KNOCKED-IN BORON: THE POWER-LAW DEPTH TAIL

1. Model and conventions

A boron layer lies in the plane x = 0 on a host that fills x > 0. Germanium ions arrive along +x. Depth x is measured along the surface normal.

Premises:
(a) The layer is thin: each ion meets it at full energy E.
(b) An ion and a boron atom at rest collide elastically, as an isolated pair. Binding energy is set to zero.
(c) The cross-section for recoil energy T is dσ = K T^(−1−m) dT, with 0 < T ≤ T_m and m > 0. K is constant at fixed E.
(d) A recoil runs straight, at its binary-collision angle, over a path of length R(T) = A T^(2m). There is no range straggling, and R does not depend on direction.
(e) The count is first order in fluence: the areal density N_s of the layer stays constant, and boron already driven in is not hit again. Boron set moving by other recoils is left out.
(f) The surface stays in place: no sputtering and no deposition.

Symbols:
Φ = ion fluence
M₁, M₂ = masses of ion and boron atom
φ = angle between recoil path and +x
x_m = A T_m^(2m), the range at maximum recoil energy
σ* = K T_m^(−m), an area
S = Φ N_s σ*, an areal density
C(x) = boron atoms per volume at depth x
Q(x) = boron atoms per area deeper than x, so C = −dQ/dx

Kinematics. Let p be the ion momentum before the collision and q the recoil momentum. Momentum conservation leaves the ion with the vector p − q. Energy conservation then reads

p²/(2M₁) = (p² − 2pq cos φ + q²)/(2M₁) + q²/(2M₂).

Cancel p² and divide by q:

q = 2p cos φ · M₂/(M₁ + M₂).

With T = q²/(2M₂) and E = p²/(2M₁):

T = T_m cos² φ, T_m = γE, γ = 4M₁M₂/(M₁ + M₂)².

For a forward recoil, cos φ = (T/T_m)^(1/2).

Energy count. The areal density of recoils with energy above T is

Φ N_s ∫ K T′^(−1−m) dT′ from T to T_m = (S/m) [(T/T_m)^(−m) − 1].

2. WRONG ATTEMPT: the answer of this section is false

W1. Start from the energy count above.

W2. A recoil of energy T comes to rest at depth x = R(T) = A T^(2m).

W3. Hence T/T_m = (x/x_m)^(1/(2m)).

W4. Insert into the count:
Q_w(x) = (S/m) [(x/x_m)^(−1/2) − 1].

W5. Differentiate:
C_w(x) = S/(2m x_m) · (x/x_m)^(−3/2).

Wrong answer: C ∝ x^(−3/2), whatever the value of m.

3. Symptom

Test W2 on one recoil, with T = T_m/4.

- Kinematics: cos φ = 1/2, sin φ = √3/2.
- Sideways displacement: R sin φ = (√3/2) R.
- Depth according to W2: R.
- Distance from start to end point: R √(1 + 3/4) = (√7/2) R.

This distance exceeds R. A straight path of length R cannot end farther than R from its start. W2 contradicts premise (d).

4. The faulty line

The fault is W2. It takes the total recoil range as the depth and drops the factor cos φ. The depth is the projection of the path on the surface normal:

x = R(T) cos φ.

W2 agrees with this at cos φ = 1, that is at T = T_m. For every smaller T it puts the boron too deep.

The factor cannot be absorbed into a constant. It varies with energy as T^(1/2), so it changes the exponent of the profile. W1 stands. W3 to W5 follow correctly from W2 and inherit its error.

5. Mended derivation

M1. Project the path, using the kinematics:
x = A T^(2m) · (T/T_m)^(1/2).

M2. Divide by x_m:
x/x_m = (T/T_m)^((4m+1)/2).

The exponent is positive, so depth rises with T. The boron deeper than x is therefore the boron with recoil energy above T(x). The maximum depth is x_m, reached at T = T_m.

M3. Invert:
T/T_m = (x/x_m)^(2/(4m+1)).

M4. Insert into the energy count:
Q(x) = (S/m) [(x/x_m)^(−2m/(4m+1)) − 1].

M5. Differentiate:
C(x) = 2S/((4m+1) x_m) · (x/x_m)^(−1−2m/(4m+1)), for 0 < x < x_m.

Beyond x_m, C = 0.

RESULT: C(x) ∝ x^(−1−2m/(4m+1)) below the surface, down to the maximum recoil depth x_m.

Exponents:
m = 1/4: −5/4
m = 1/3: −9/7
m = 1/2: −4/3
m = 1: −7/5

The wrong exponent is −3/2 in all four cases. It is too steep by

1/2 − 2m/(4m+1) = 1/(2(4m+1)),

which is 1/6 at m = 1/2.

6. The case m = 1/2

Range: R = A T. Depth: x/x_m = (T/T_m)^(3/2).

Right:
C = (2S/(3x_m)) (x/x_m)^(−4/3)
Q = 2S [(x/x_m)^(−1/3) − 1]

Wrong:
C_w = (S/x_m) (x/x_m)^(−3/2)
Q_w = 2S [(x/x_m)^(−1/2) − 1]

Check by first moment. The integral of x C over depth must equal the sum of R cos φ over all recoils.
- Sum over recoils, with t = T/T_m: S x_m ∫ t^(3/2) t^(−3/2) dt from 0 to 1 = S x_m.
- From the right profile: S x_m.
- From the wrong profile: 2S x_m, too large by a factor 2.

Ratios. Put w = (x/x_m)^(−1/6), so w > 1 inside the profile. Then

C_w/C = (3/2) w
Q_w/Q = (w³ − 1)/(w² − 1) = w + 1/(w + 1).

Both ratios exceed 3/2 for 0 < x < x_m, and both grow towards the surface.

Hand check at x = x_m/8. Here T = T_m/4, the recoil of section 3. Its range is x_m/4 and its depth x_m/8. The formulas give Q = 2S and w = √2, so Q_w/Q = 2√2 − 1.

7. Size of the error: germanium at 5 keV on boron

Given:
M₁ = 73.92 amu, M₂ = 11.01 amu
Φ = 10¹⁵ cm⁻², N_s = 10¹⁵ cm⁻²

Assumed for a model host:
A = 4 nm/keV
σ* = 0.002 nm²

The absolute depths and concentrations below belong to this model.

Derived scales:
γ = 0.451
T_m = 2.26 keV
x_m = 9.03 nm
S = 2.00 × 10¹³ cm⁻²

The test recoil of section 3, in numbers:
range 2.26 nm
true depth 1.13 nm
start-to-end distance implied by W2: 2.99 nm

(i) Concentration at x = 3 nm
right: 6.42 × 10¹⁹ cm⁻³
wrong: 1.16 × 10²⁰ cm⁻³
wrong/right: 1.80

(ii) Boron deeper than 3 nm
right: 1.77 × 10¹³ cm⁻²
wrong: 2.94 × 10¹³ cm⁻²
wrong/right: 1.66

The right value is 1.77 % of the boron in the layer.

(iii) Depth at which C has fallen to 5 × 10¹⁹ cm⁻³
Solve C = C_lim in each profile:
right: x = x_m (2S/(3x_m C_lim))^(3/4) = 3.62 nm
wrong: x = x_m (S/(x_m C_lim))^(2/3) = 5.25 nm
The slip puts this depth 1.63 nm too deep.

The boron concentration from the right and the wrong formula is plotted against depth x for m = 1/2, with E = 5 keV, Φ = 10¹⁵ cm⁻², N_s = 10¹⁵ cm⁻², A = 4 nm/keV and σ* = 0.002 nm². The wrong curve lies above the right one at every depth shown, and it meets the horizontal line C_lim at 5.25 nm instead of 3.62 nm.

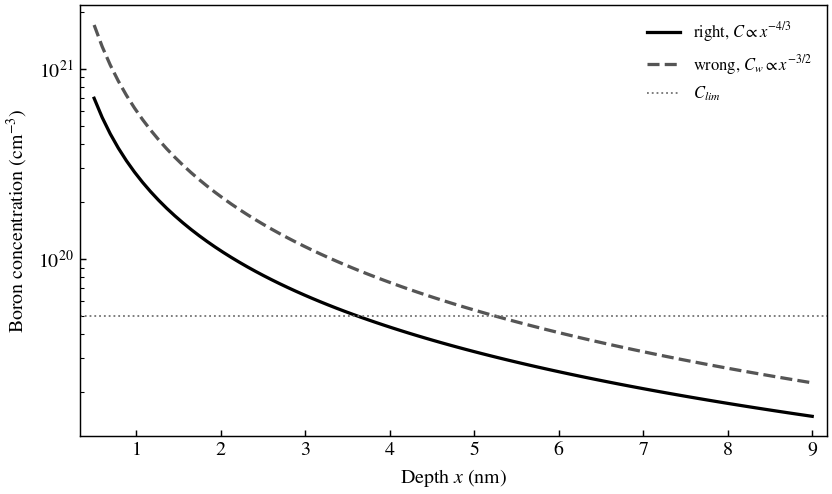

(iv) Consequence for dose control
Let a process set an upper limit on boron deeper than 3 nm. Q is proportional to Φ, so the largest allowed fluence is inversely proportional to Q/Φ. The wrong formula allows 60.4 % of the fluence that the right one allows.

(v) When the profile is scaled to a reading
Suppose S is not computed. Instead, both power laws are made to pass through the same concentration at 2 nm and are extended to 8 nm. The prefactors cancel, and the exponents remain:

wrong/right = (8/2)^(−1/6) = 0.794.

The error now has the opposite sign. With a computed S, the slip overstates the boron at every depth inside the profile. With a shallow reading as anchor, it understates the boron at every greater depth up to x_m.

8. Exercise

Ions and layer as above, with m = 1/3. Find the fraction of the boron deeper than x_m/128 that lies deeper than x_m/2.

Solution. 2m/(4m+1) = 2/7, so Q ∝ (x/x_m)^(−2/7) − 1. At x_m/128 the bracket is 128^(2/7) − 1 = 4 − 1 = 3. At x_m/2 it is 2^(2/7) − 1. The fraction is (2^(2/7) − 1)/3 = 0.0730.

With W2 the brackets are √128 − 1 and √2 − 1, and the fraction comes out as 0.0402. S cancels in both fractions, so their difference comes from the missing cosine alone.